Sink bias and the steady vacancy concentration in silicon implanted at 300 °C

STATEMENT

Let an ion beam create vacancies and interstitials in pairs at the rate G per unit volume. The two defects have diffusivities D_V and D_I, recombine at the rate K C_I C_V, and are lost to fixed sinks at the rates S_V D_V C_V and S_I D_I C_I. The sink strengths S_V and S_I have the dimension 1/length². For equal strengths, S_V = S_I = S, the steady vacancy concentration is

C_V⁰ = ½ (S D_I/K) [√(1 + x) − 1], with x = 4KG/(S² D_I D_V).

The assumption examined here is the equality of the strengths. Keep S_V = S and let S_I = (1 + b)S, where b > −1 is the sink bias. To first order in b,

C_V = C_V⁰ [1 + (b/2)(1 − 1/√(1 + x))].

The factor multiplying b runs from 0 when sinks dominate (x → 0) to ½ when recombination dominates (x → ∞). For b > 0 the sinks prefer interstitials, and the vacancy concentration rises.

Premises: G, K, the diffusivities and the sink strengths are uniform and constant; thermal generation, transport between regions and the extra atom brought by each ion are left out of the balances.

WHERE THE ASSUMPTION ENTERS

In the steady state the two balances are

vacancies: G = K C_I C_V + S D_V C_V
interstitials: G = K C_I C_V + (1 + b) S D_I C_I

Subtracting one from the other removes generation and recombination, since both act on pairs:

D_V C_V = (1 + b) D_I C_I.

Equal strengths turn this into D_V C_V = D_I C_I. The assumption enters at this step, because the vacancy balance does not contain S_I. The bias therefore reaches the vacancies through the number of interstitials available for recombination.

PROOF

Put u = 1 + b and insert C_I = D_V C_V/(u D_I) into the vacancy balance:

(K D_V/(u D_I)) C_V² + S D_V C_V − G = 0.

The product of the two roots is negative, so there is one positive root:

C_V = ½ (S D_I/K) f(u), with f(u) = √(u² + xu) − u.

At u = 1 this is C_V⁰. Its two limits follow from the expansion of the square root:

x → 0: C_V⁰ → G/(S D_V)
x → ∞: C_V⁰ → √(G D_I/(K D_V))

For the correction, write s = √(1 + x). The derivative is

f′(u) = (2u + x)/(2√(u² + xu)) − 1.

With x = s² − 1 this gives f′(1) = ½(s² + 1)/s − 1 = ½(s − 1)²/s. Since f(1) = s − 1,

f′(1)/f(1) = ½(s − 1)/s = ½(1 − 1/s),

which is the stated coefficient.

The relation C_I = D_V C_V/(u D_I) then gives the interstitial concentration to the same order:

C_I = C_I⁰ [1 − (b/2)(1 + 1/s)].

The second derivative fixes the sign of the error made by stopping at first order:

f″(u) = −x²/(4(u² + xu)^(3/2)) < 0.

The curve f lies below its tangent at u = 1, so the first-order formula overestimates C_V for either sign of b ≠ 0.

SIZE FOR A PHOSPHORUS IMPLANT

Take a model of silicon under a phosphorus beam of flux φ = 10¹² cm⁻² s⁻¹ at 300 °C, or T = 573 K. The following parameters are assumed, so the results belong to the model:

• pairs per ion that escape the collision cascade: η = 100
• depth of the damaged layer: d = 100 nm
• diffusivities D = D₀ exp(−E/(k_B T)), with D₀ = 10⁻³ cm² s⁻¹ for both defects, E_I = 0.4 eV and E_V = 0.5 eV
• diffusion-limited recombination, K = 4πr(D_I + D_V), with capture radius r = 0.5 nm
• sink strength S = 10¹⁰ cm⁻² and bias b = 0.2

The generation rate is G = ηφ/d = 1.00 × 10¹⁹ cm⁻³ s⁻¹. The diffusivities are D_I = 3.04 × 10⁻⁷ cm² s⁻¹ and D_V = 4.01 × 10⁻⁸ cm² s⁻¹, and K = 2.16 × 10⁻¹³ cm³ s⁻¹. Hence x = 7.09 and s = 2.84.

With equal sink strengths, C_V⁰ = 1.30 × 10¹⁶ cm⁻³. The coefficient of b is 0.324, so the first correction raises the vacancy concentration by 6.48 %. The full root f(1 + b)/f(1) gives a rise of 5.95 %, below the first-order value as the sign of f″ requires. The interstitial concentration falls by 13.5 % to first order.

The correction depends on the beam current through x, which is proportional to φ. At ten times the flux, with the other parameters unchanged, the first-order rise becomes 8.82 %. Its upper bound at this bias, b/2, is 10 %.

The plot below shows the relative rise of the vacancy concentration against the flux, to first order and from the full root, at b = 0.2 and 300 °C with the other model parameters unchanged. Both curves start near zero, where sinks dominate, and level off where recombination dominates. The first-order curve approaches b/2, while the full root levels off at a lower value.

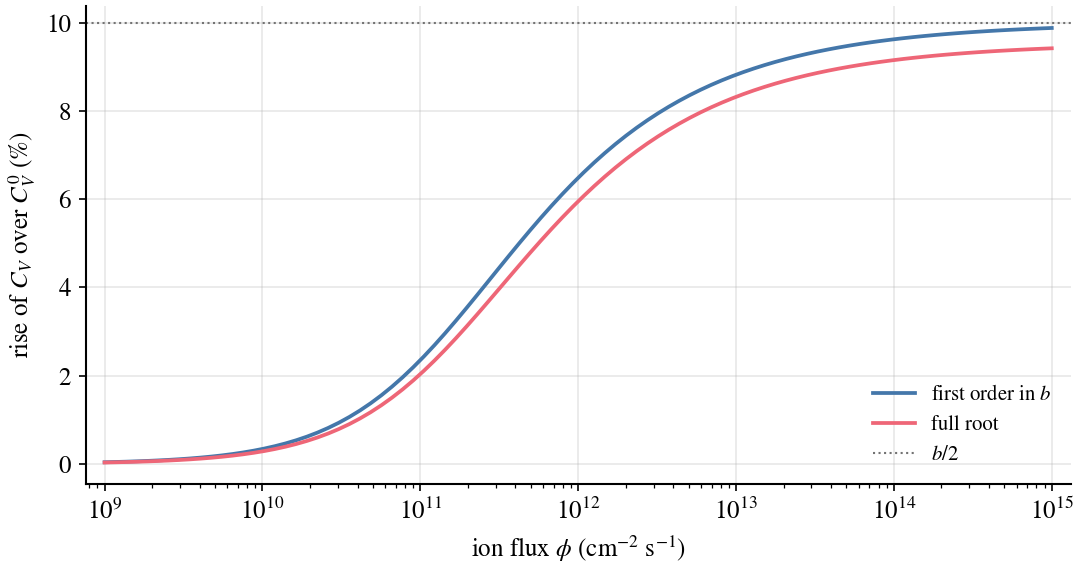

